\section{Focusing angle and energy dispersion of a cylindrical electrostatic filter}

\subsection{Premises and conventions}

Two coaxial cylindrical electrodes bound a sector of angle $\theta_{\mathrm f}$, measured from the entrance plane $\theta=0$ to the exit plane. The ions are non-relativistic and carry a fixed positive charge $q$ and mass $m$. They move in the plane perpendicular to the cylinder axis. Space charge and collisions are left out. The field inside the sector is that of infinitely long cylinders, and it ends abruptly at the entrance and exit planes.

Let $\rho$ be the radius of the central circle. The potential is set to zero on this circle, and the beam arrives through a field-free region at the same zero potential. The kinetic energy there is written
\begin{equation}
K=K_0(1+\delta),
\end{equation}
where $K_0$ is the energy to which the filter is tuned. Since the static field conserves energy, $K$ is also the total energy inside the sector.

The entrance slit has full width $s_1$ and lies in the entrance plane. The exit slit has full width $s_2$ and lies in the exit plane. Both are measured along the radius. The displacement $x=r-\rho$ is positive outward. The angle $\alpha$ between the velocity and the azimuthal direction is taken just inside the entrance plane and is positive outward.

\subsection{Field and central orbit}

Laplace's equation between coaxial cylinders makes the potential linear in $\ln r$. With the zero on $r=\rho$ it is $V(r)=A\ln(r/\rho)$, and the radial force on an ion is $-qA/r$. An ion of energy $K_0=mv_0^2/2$ follows the central circle if this force supplies its centripetal acceleration:
\begin{equation}
\frac{qA}{\rho}=\frac{mv_0^2}{\rho}
\quad\Longrightarrow\quad qA=2K_0 .
\end{equation}
Hence
\begin{equation}
V(r)=\frac{2K_0}{q}\ln\frac{r}{\rho},
\qquad
F_r=-\frac{mv_0^2}{r}.
\label{eq:field}
\end{equation}
The outer electrode is positive and the inner one negative.

\subsection{Exact orbit equation}

The force is central, so the angular momentum per unit mass $\ell=r^2\dot\theta$ is constant. The radial equation of motion is
\begin{equation}
\ddot r-r\dot\theta^2=-\frac{v_0^2}{r}.
\label{eq:newton}
\end{equation}
Introduce $w=\ln(r/\rho)$, and let a prime denote $d/d\theta$. Then $r'=rw'$ and
\begin{equation}
\dot r=r'\dot\theta=\frac{\ell w'}{r},
\qquad
\ddot r=\dot\theta\,\frac{d}{d\theta}\!\left(\frac{\ell w'}{r}\right)
=\frac{\ell^2}{r^3}\left(w''-w'^2\right).
\end{equation}
Substitution in (\ref{eq:newton}), with $r\dot\theta^2=\ell^2/r^3$, and multiplication by $r^3/\ell^2$ give
\begin{equation}
w''=1+w'^2-\frac{e^{2w}}{\Lambda^2},
\qquad
\Lambda=\frac{\ell}{\rho v_0}.
\label{eq:orbit}
\end{equation}

The constant $\Lambda$ follows from the entrance conditions. Let the ion enter at $w_0=\ln(1+x_0/\rho)$ with angle $\alpha$ and speed $v_{\mathrm i}$ just inside the field. Energy conservation gives
\begin{equation}
\tfrac12mv_{\mathrm i}^2+2K_0w_0=K_0(1+\delta)
\quad\Longrightarrow\quad
v_{\mathrm i}^2=v_0^2(1+\delta-2w_0).
\end{equation}
Since $\ell=\rho e^{w_0}v_{\mathrm i}\cos\alpha$,
\begin{equation}
\Lambda^2=e^{2w_0}(1+\delta-2w_0)\cos^2\alpha .
\label{eq:lambda}
\end{equation}
The initial slope is the ratio of radial to azimuthal velocity, $w'(0)=\tan\alpha$. Mass does not appear in (\ref{eq:orbit}) or (\ref{eq:lambda}). At a given setting of the electrodes, the orbit depends on the ion through $K/q$ and the entrance conditions.

\subsection{First-order motion and the focusing angle}

Let $w_0$, $\alpha$ and $\delta$ be small and of the same order. Expanding (\ref{eq:lambda}), the terms $+2w_0$ and $-2w_0$ cancel:
\begin{equation}
\Lambda^2=1+2w_0+\delta-2w_0+\cdots=1+\delta+\cdots .
\end{equation}
The speed change on entering the potential at $x_0$ thus compensates the changed lever arm. To first order, $e^{2w}/\Lambda^2=1+2w-\delta$, while $w'^2$ is of second order. Equation (\ref{eq:orbit}) becomes
\begin{equation}
w''+2w=\delta .
\label{eq:linear}
\end{equation}
With $x=\rho w$ to first order and the arc length $s=\rho\theta$ along the central circle, this is
\begin{equation}
\frac{d^2x}{ds^2}+\frac{2x}{\rho^2}=\frac{\delta}{\rho}.
\end{equation}

A particular solution of (\ref{eq:linear}) is $w=\delta/2$. Adding the homogeneous solution and fitting $w(0)=w_0$ and $w'(0)=\alpha$ gives, with $\varphi=\sqrt2\,\theta$,
\begin{equation}
w=w_0\cos\varphi+\frac{\alpha}{\sqrt2}\sin\varphi
+\frac{\delta}{2}(1-\cos\varphi).
\label{eq:firstsol}
\end{equation}
Ions leaving one point at different angles meet again where the coefficient of $\alpha$ vanishes. The first such position after the entrance is $\varphi=\pi$, so the sector angle for focusing from the entrance plane to the exit plane is
\begin{equation}
\theta_{\mathrm f}=\frac{\pi}{\sqrt2},
\label{eq:angle}
\end{equation}
which is 127.3 degrees. Setting $\varphi=\pi$ in (\ref{eq:firstsol}) gives the exit position
\begin{equation}
x_{\mathrm f}=-x_0+\rho\,\delta .
\label{eq:dispersion}
\end{equation}
The entrance slit is imaged with magnification $-1$, and the image moves outward by $\rho\delta$.

\subsection{The leading angular aberration}

The linear term in $\alpha$ vanishes at the focus, so the term in $\alpha^2$ must be compared with $x_0/\rho$ and $\delta$. The consistent ordering is to treat $w_0$ and $\delta$ as quantities of order $\alpha^2$. Write
\begin{equation}
w=\alpha w_1+w_2,
\qquad w_1=\frac{\sin\varphi}{\sqrt2},
\qquad w_1'=\cos\varphi,
\end{equation}
where $w_2$ collects the terms of order $\alpha^2$. In this order,
\begin{equation}
\frac1{\Lambda^2}=1-\delta+\alpha^2,
\qquad
e^{2w}=1+2\alpha w_1+2w_2+2\alpha^2w_1^2 .
\end{equation}
The second-order part of (\ref{eq:orbit}) is therefore
\begin{equation}
w_2''+2w_2
=\delta+\alpha^2\left(\cos^2\varphi-\sin^2\varphi-1\right)
=\delta-2\alpha^2\sin^2\varphi .
\label{eq:second}
\end{equation}
Because $\tan\alpha=\alpha+O(\alpha^3)$, the initial conditions are $w_2(0)=w_0$ and $w_2'(0)=0$. The solution is
\begin{equation}
w_2=w_0\cos\varphi+\frac{\delta}{2}(1-\cos\varphi)
-\frac{\alpha^2}{3}(1-\cos\varphi)^2 .
\label{eq:secondsol}
\end{equation}
To check the last term, put $C=\cos\varphi$ and $h=-(1-C)^2/3$. Since $d^2/d\theta^2=2\,d^2/d\varphi^2$,
\begin{equation}
h''+2h=-\frac23\left[2C-2(2C^2-1)+1-2C+C^2\right]
=-2(1-C^2)=-2\sin^2\varphi,
\end{equation}
as (\ref{eq:second}) requires. Both $h$ and $h'$ vanish at $\varphi=0$.

At the exit plane $w_1=0$, so $w$ is itself of order $\alpha^2$ and $x=\rho w$ holds through that order. Likewise $x_0=\rho w_0$. Thus
\begin{equation}
x_{\mathrm f}=-x_0+\rho\,\delta-\frac43\rho\,\alpha^2+O(\rho\,\alpha^3).
\label{eq:image}
\end{equation}
The aberration is inward for both signs of $\alpha$.

\subsection{Separation by two slits}

Let ions fill the entrance slit, $|x_0|\le s_1/2$, and the angular range $|\alpha|\le\alpha_{\mathrm m}$. By (\ref{eq:image}), ions of one energy occupy the interval
\begin{equation}
\rho\delta-\frac{s_1}{2}-\frac43\rho\alpha_{\mathrm m}^2
\le x_{\mathrm f}\le
\rho\delta+\frac{s_1}{2}
\label{eq:interval}
\end{equation}
in the exit plane. Its length is $s_1+\frac43\rho\alpha_{\mathrm m}^2$. Two energies that differ by $\Delta K$ give two such intervals, displaced from each other by $\rho\,\Delta K/K_0$.

Call the energies fully separated if an exit slit of width $s_2$ cannot transmit both, wherever it is placed in the exit plane. This requires the gap between the intervals to be at least $s_2$:
\begin{equation}
\rho\frac{\Delta K}{K_0}-s_1-\frac43\rho\alpha_{\mathrm m}^2\ge s_2 .
\end{equation}
Solving for the resolving power,
\begin{equation}
\frac{K_0}{\Delta K}\le
\left[\frac{s_1+s_2}{\rho}+\frac43\alpha_{\mathrm m}^2\right]^{-1}.
\label{eq:resolution}
\end{equation}
When $\frac43\rho\alpha_{\mathrm m}^2\ll s_1+s_2$, the bound becomes
\begin{equation}
\boxed{\;\frac{K_0}{\Delta K}\le\frac{\rho}{s_1+s_2}\;}
\label{eq:main}
\end{equation}

A fixed exit slit centred on $x=0$ transmits some ions of a given energy if the interval (\ref{eq:interval}) overlaps $|x|<s_2/2$. The condition is
\begin{equation}
-\frac{s_1+s_2}{2\rho}<\delta<
\frac{s_1+s_2}{2\rho}+\frac43\alpha_{\mathrm m}^2 .
\label{eq:band}
\end{equation}
The full width of this band is the smallest separation allowed by (\ref{eq:resolution}). With the aberration neglected, an unwanted energy must therefore differ from the centre of the band by half that separation to be rejected.

\subsection{Ions far above the tuned energy}

Equation (\ref{eq:dispersion}) rests on small $\delta$. For an energy ratio $\varepsilon=K/K_0$ well above one, rejection must be derived from the exact orbit equation. Let the electrodes lie at $r=\rho\pm g$ and absorb every ion that strikes them.

Define $y=\rho/r=e^{-w}$. Then $y''=(w'^2-w'')e^{-w}$, and (\ref{eq:orbit}) gives
\begin{equation}
y''=\frac{1}{\Lambda^2y}-y .
\label{eq:y}
\end{equation}
Between the electrodes, $y_b\le y\le y_a$, with $y_b=\rho/(\rho+g)$ and $y_a=\rho/(\rho-g)$. The right-hand side of (\ref{eq:y}) decreases with $y$ and with $\Lambda^2$. If $\Lambda_{\min}^2$ is the smallest value in the entering beam, every ion in the gap obeys
\begin{equation}
y''\le-\kappa,
\qquad
\kappa=y_b-\frac{1}{\Lambda_{\min}^2y_b}.
\label{eq:kappa}
\end{equation}

Suppose $\kappa>0$ and an ion remains in the gap from $\theta=0$ to $\theta=T$. The function $y+\kappa\theta^2/2$ is concave, so its midpoint value is at least the mean of its end values. This gives
\begin{equation}
y(T/2)\ge\frac{y(0)+y(T)}2+\frac{\kappa T^2}{8}.
\end{equation}
The left side is at most $y_a$ and the mean on the right is at least $y_b$. Therefore
\begin{equation}
T\le T_{\max}=\sqrt{\frac{8(y_a-y_b)}{\kappa}} .
\label{eq:tmax}
\end{equation}
If $T_{\max}<\theta_{\mathrm f}$, no ion of this energy reaches the exit plane.

To find $\Lambda_{\min}^2$, set $1+\delta=\varepsilon$ in (\ref{eq:lambda}). The derivative of $e^{2w_0}(\varepsilon-2w_0)$ with respect to $w_0$ is $2e^{2w_0}(\varepsilon-1-2w_0)$. It is positive when $\varepsilon-1>2w_0$ throughout the slit. The minimum then lies at the inner slit edge and at the largest angle:
\begin{equation}
\Lambda_{\min}^2=u^2(\varepsilon-2\ln u)\cos^2\alpha_{\mathrm m},
\qquad u=1-\frac{s_1}{2\rho}.
\label{eq:lmin}
\end{equation}

The ion that enters on the central circle with $\alpha=0$ has $\Lambda^2=\varepsilon$. Its energy equation, divided by $K_0$, is $\varepsilon e^{-2w}(1+w'^2)+2w=\varepsilon$, so
\begin{equation}
w'^2=e^{2w}\left(1-\frac{2w}{\varepsilon}\right)-1 .
\end{equation}
Integrating $d\theta=dw/w'$ to the outer electrode, with $w=t^2$ and $e^{2w}-1=2e^w\sinh w$, gives the angle of impact
\begin{equation}
\theta_{\mathrm h}=\int_0^{\sqrt{\ln(1+g/\rho)}}
\frac{\sqrt2\,dt}
{\sqrt{e^{t^2}\,\dfrac{\sinh t^2}{t^2}-\dfrac{e^{2t^2}}{\varepsilon}}} .
\label{eq:hit}
\end{equation}

\subsection{Illustration: a low-energy boron beam}

A filter is tuned to singly charged boron ions, B$^+$, of 500 eV and must remove B$^+$ of 5000 eV. The model filter has an assumed central radius $\rho=$ 100 mm and an assumed half-gap $g=$ 10 mm. The assumed slit widths are $s_1=$ 1 mm and $s_2=$ 1 mm, and the assumed angular limit for both energies is $\alpha_{\mathrm m}=$ 0.03 rad.

Equation (\ref{eq:field}) sets the outer electrode at 95.3 V and the inner electrode at $-$105 V relative to the central circle. The first-order resolving power (\ref{eq:main}) is 50. With the angular aberration included, (\ref{eq:resolution}) gives 47.2, which corresponds to a smallest fully separated energy difference of 10.6 eV. The centred exit slit transmits energies between 495.0 eV and 505.6 eV by (\ref{eq:band}).

The electrodes do not intercept ions in this band. Through the order retained in (\ref{eq:secondsol}), $|w|$ stays below
\begin{equation}
|w_0|+\frac{\alpha_{\mathrm m}}{\sqrt2}+|\delta|+\frac43\alpha_{\mathrm m}^2 ,
\end{equation}
whose largest value is 0.0386. The outer electrode, the nearer one in $w$, lies at $w=$ 0.0953.

The second-order solution $w=\alpha w_1+w_2$, with $w_2$ from (\ref{eq:secondsol}), is plotted from the entrance plane to the exit plane for ions that enter at $w_0=0$ with $\alpha=\pm\alpha_{\mathrm m}=\pm$0.03 rad. Their energies are $K_0=$ 500 eV and $K_0+\Delta K=$ 510.6 eV, which differ by the smallest fully separated amount. At each energy the two orbits spread apart and meet again at the exit plane, farther out for the higher energy, and all four stay well inside the outer electrode.

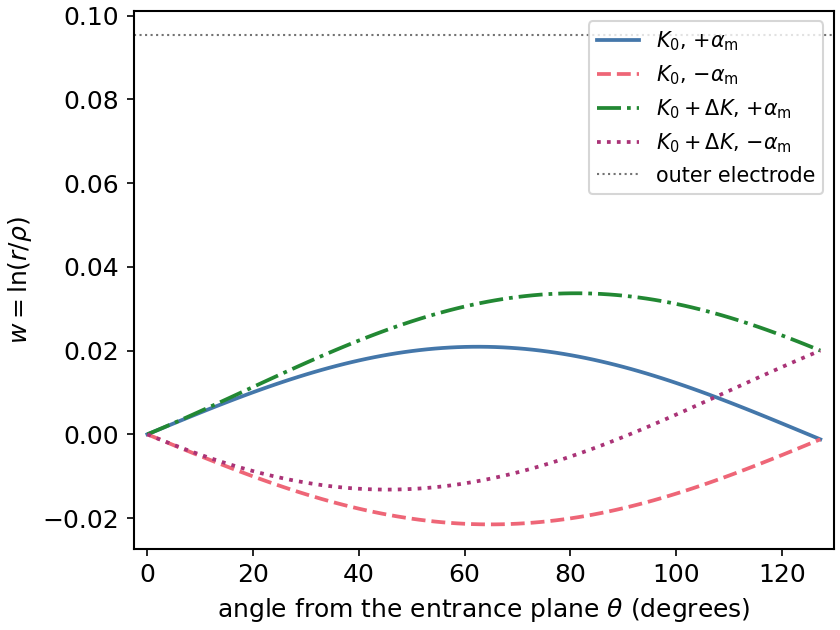

For the unwanted ions, $\varepsilon=$ 10. Equations (\ref{eq:lmin}) and (\ref{eq:kappa}) give $\Lambda_{\min}^2=$ 9.90 and $\kappa=$ 0.798. The bound (\ref{eq:tmax}) is then 81.5 degrees, below the focusing angle of 127.3 degrees. The central unwanted ion strikes the outer electrode after 26.0 degrees, by (\ref{eq:hit}). Under the stated premises, every B$^+$ ion of 5000 eV that enters through the slit within the angular limit is absorbed before the exit plane, while the tuned B$^+$ beam is focused onto the exit slit.